Dear colleague,

In the model below, each halogen atom on a surface atom lowers the barrier to its removal, and your Arrhenius plot of the removal rate records that lowering as an average over unequally covered atoms. The five problems below derive the average rate and its apparent barrier, then apply both to SiBr$_x$ leaving Si(100).

These premises hold throughout. A surface atom has $m$ halogen sites. At the start of removal each site is occupied with probability $\theta$, independently of the others, with $0<\theta<1$. Each halogen lowers the removal barrier by the same energy $D>0$, so an atom with $j$ halogens has the barrier $E_0-jD$. The prefactor $\nu$ is the same for every $j$, and $\nu$, $E_0$ and $D$ do not depend on temperature. I write
\begin{equation}
\beta=\frac{1}{k_BT},\qquad k_0=\nu e^{-\beta E_0},\qquad w=e^{\beta D},\qquad g=1-\theta+\theta w .
\end{equation}
Rates are probabilities of removal per atom and unit time.

\subsection*{Problem 1. One site}

Let $m=1$. Find the mean removal rate at the start, and compare it with the rate obtained by averaging the barrier first.

\paragraph{Solution.}
A fraction $1-\theta$ of the atoms is bare and leaves at the rate $k_0$. The fraction $\theta$ carries a halogen and leaves at the rate $\nu e^{-\beta(E_0-D)}=k_0w$. The mean is
\begin{equation}
\bar k=(1-\theta)k_0+\theta k_0w=k_0\,g .
\end{equation}
The average barrier is $E_0-\theta D$, and its rate would be $k_0e^{\theta\beta D}$. Since the exponential is strictly convex,
\begin{equation}
1-\theta+\theta e^{\beta D}>e^{\theta\beta D}.
\label{eq:jensen}
\end{equation}
Averaging the barrier first therefore gives too low a rate. The rates have to be averaged.

\subsection*{Problem 2. Several independent sites}

Find the mean initial rate for any $m$.

\paragraph{Solution.}
The probability of finding $j$ halogens on an atom, and the rate of such an atom, are
\begin{equation}
p_j=\binom{m}{j}\theta^j(1-\theta)^{m-j},\qquad k_j=\nu e^{-\beta(E_0-jD)}=k_0w^j .
\end{equation}
The factor $w^j$ joins $\theta^j$, and the binomial theorem sums the series:
\begin{equation}
\bar k=\sum_{j=0}^{m}p_jk_j
=k_0\sum_{j=0}^{m}\binom{m}{j}(\theta w)^j(1-\theta)^{m-j}
=k_0\left(1-\theta+\theta e^{D/k_BT}\right)^m .
\label{eq:rate}
\end{equation}
Each site contributes one factor $g$. This product form needs both premises: additive barrier changes make the rate a product over sites, and independent occupation lets the mean of that product factorise.

\subsection*{Problem 3. The apparent barrier}

You prepare the same $\theta$ for every run, vary the removal temperature, and plot $\ln\bar k$ against $\beta$. Find the apparent barrier, defined as minus the slope. Which atoms does it describe, and is the plot straight?

\paragraph{Solution.}
From \eqref{eq:rate},
\begin{equation}
\ln\bar k=\ln\nu-\beta E_0+m\ln\left(1-\theta+\theta e^{\beta D}\right).
\end{equation}
Differentiation at fixed $\theta$ gives
\begin{equation}
E_{\mathrm{app}}=-\left(\frac{\partial\ln\bar k}{\partial\beta}\right)_{\theta}
=E_0-mD\,\theta^\ast,\qquad
\theta^\ast=\frac{\theta e^{D/k_BT}}{1-\theta+\theta e^{D/k_BT}} .
\label{eq:eapp}
\end{equation}
To interpret $\theta^\ast$, take the share of the initial removal that comes from atoms with $j$ halogens. Because $1-\theta^\ast=(1-\theta)/g$, this share is
\begin{equation}
f_j=\frac{p_jk_j}{\bar k}=\binom{m}{j}(\theta^\ast)^j(1-\theta^\ast)^{m-j}.
\label{eq:share}
\end{equation}
This is again a binomial distribution, with $\theta^\ast$ in place of $\theta$. So $\theta^\ast$ is the site occupation among the departing atoms, and $E_{\mathrm{app}}$ is their mean barrier. Since $w>1$, we have $\theta^\ast>\theta$: the apparent barrier lies below the mean barrier $E_0-mD\theta$ of all atoms on the surface.

A second differentiation, with $\partial\theta^\ast/\partial\beta=D\theta^\ast(1-\theta^\ast)$, gives
\begin{equation}
\left(\frac{\partial^2\ln\bar k}{\partial\beta^2}\right)_{\theta}=mD^2\theta^\ast(1-\theta^\ast)>0 .
\end{equation}
The plot is curved upwards, and $E_{\mathrm{app}}$ rises with temperature. Heating reduces the preference for halogen-rich atoms.

\subsection*{Problem 4. How long is ``initial''?}

Follow the atoms present at $t=0$. Let each keep its halogens until it leaves, and leave newly exposed atoms out of the count. For how long does $\bar k\,t$ give the removed fraction with a relative excess of at most $\varepsilon$?

\paragraph{Solution.}
Atoms with $j$ halogens decay exponentially at the rate $k_j$, so the removed fraction is
\begin{equation}
r(t)=\sum_{j=0}^{m}p_j\left(1-e^{-k_jt}\right),\qquad r'(0)=\bar k .
\end{equation}
Integrating $1-s\le e^{-s}\le1$ from $s=0$ to $s=y$ gives $y-y^2/2\le1-e^{-y}\le y$ for $y\ge0$. With $y=k_jt$, averaged over $j$,
\begin{equation}
\bar k\,t-\tfrac12\overline{k^2}\,t^2\le r(t)\le\bar k\,t .
\end{equation}
The second moment follows from the sum of Problem 2 with $w^2$ in place of $w$:
\begin{equation}
\overline{k^2}=k_0^2\left(1-\theta+\theta e^{2D/k_BT}\right)^m .
\end{equation}
The shortfall $\bar k\,t-r(t)$ is at most $\varepsilon\bar k\,t$ for every time up to
\begin{equation}
t_\varepsilon=\frac{2\varepsilon\,\bar k}{\overline{k^2}} .
\label{eq:window}
\end{equation}
This is a sufficient condition, with the shortfall measured relative to $\bar k\,t$.

\subsection*{Problem 5. SiBr$_x$ on Si(100)}

Give each top-layer silicon atom two bromine sites, $m=2$, and let it leave as SiBr$_x$, where $x=0,1,2$ is the number of occupied sites. Take $T=$ 700 K and $\theta=$ 0.05. The model parameters are assumed: $E_0=$ 4.6 eV, $D=$ 1.1 eV and $\nu=$ 10¹³ s$^{-1}$. Find the mean initial rate, the apparent barrier, the share of each species, and the time window for $\varepsilon=$ 5 \%.

\paragraph{Solution.}
The numbers that follow belong to this model. One bromine atom multiplies the rate by $w=$ 8.31 × 10⁷, and each site contributes the factor $g=$ 4.16 × 10⁶. With $k_0=$ 7.61 × 10⁻²¹ s$^{-1}$, equation \eqref{eq:rate} becomes
\begin{equation}
\bar k=k_0\left(1-\theta+\theta e^{D/k_BT}\right)^2 ,
\end{equation}
which gives $\bar k=$ 1.31 × 10⁻⁷ s$^{-1}$. Averaging the barrier first would give $k_0e^{2\theta\beta D}=$ 4.71 × 10⁻²⁰ s$^{-1}$, too low by a factor of 2.79 × 10¹², in the direction that \eqref{eq:jensen} requires.

The species contribute as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ & fraction of atoms $p_x$ & rate $k_x$ (s$^{-1}$) & share of removal $f_x$ \\
\hline
0 & 0.902 & 7.61 × 10⁻²¹ & 5.23 × 10⁻¹⁴ \\
1 & 0.0950 & 6.33 × 10⁻¹³ & 4.57 × 10⁻⁷ \\
2 & 0.00250 & 5.26 × 10⁻⁵ & 0.99999954 \\
\hline
\end{tabular}
\end{center}

The doubly brominated atoms are the rarest of the three kinds, yet they supply more than half of the initial removal. The site occupation among departing atoms is $\theta^\ast=$ 0.99999977, and \eqref{eq:eapp} gives
\begin{equation}
E_{\mathrm{app}}=E_0-2D\,\theta^\ast ,
\end{equation}
or 2.400 eV. The mean barrier of all atoms on the surface, $E_0-2D\theta$, is 4.490 eV. If you read the slope as a property of the average surface atom, you assign that atom too low a barrier.

$\theta$ is varied on a logarithmic scale in the figure, which shows both barriers for $m=2$ at fixed $T=$ 700 K, $E_0=$ 4.6 eV and $D=$ 1.1 eV. The apparent barrier drops from near $E_0$ to near $E_0-2D$ around $\theta=$ 1.20 × 10⁻⁸, where $\theta^\ast=1/2$. The mean barrier of all surface atoms stays close to $E_0$ there and falls appreciably only at far larger $\theta$.

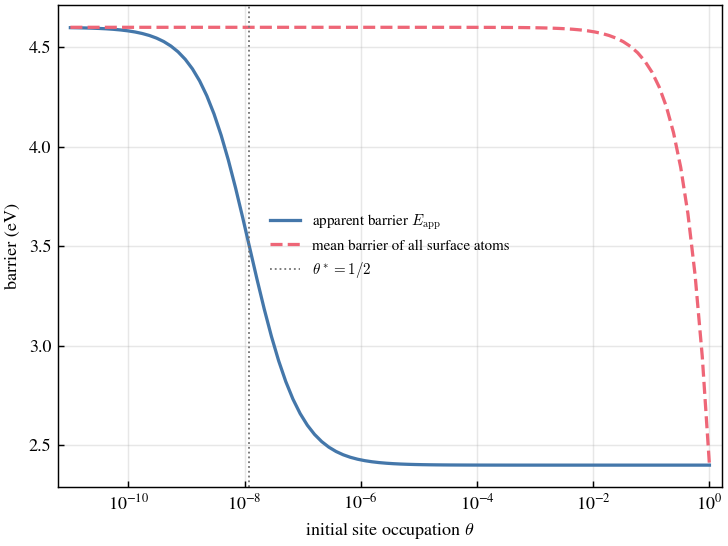

You can obtain the slope from two runs at $T_1=$ 680 K and $T_2=$ 720 K, both prepared with the same $\theta$:
\begin{equation}
E_{12}=\frac{k_B\ln\left[\bar k(T_2)/\bar k(T_1)\right]}{1/T_1-1/T_2} .
\end{equation}
This is the average of $E_{\mathrm{app}}$ over the interval in $\beta$ between the runs. The model gives $E_{12}=$ 2.400 eV.

Finally, \eqref{eq:window} gives $t_\varepsilon=$ 1900 s at $T=$ 700 K. By then a fraction 2.38 × 10⁻⁴ of the original top-layer atoms has left. To measure $\bar k$ within the chosen tolerance under this criterion, your detector must resolve a loss of that size or smaller. Over longer times the SiBr$_2$ population runs down first, and the removal rate falls below its initial value.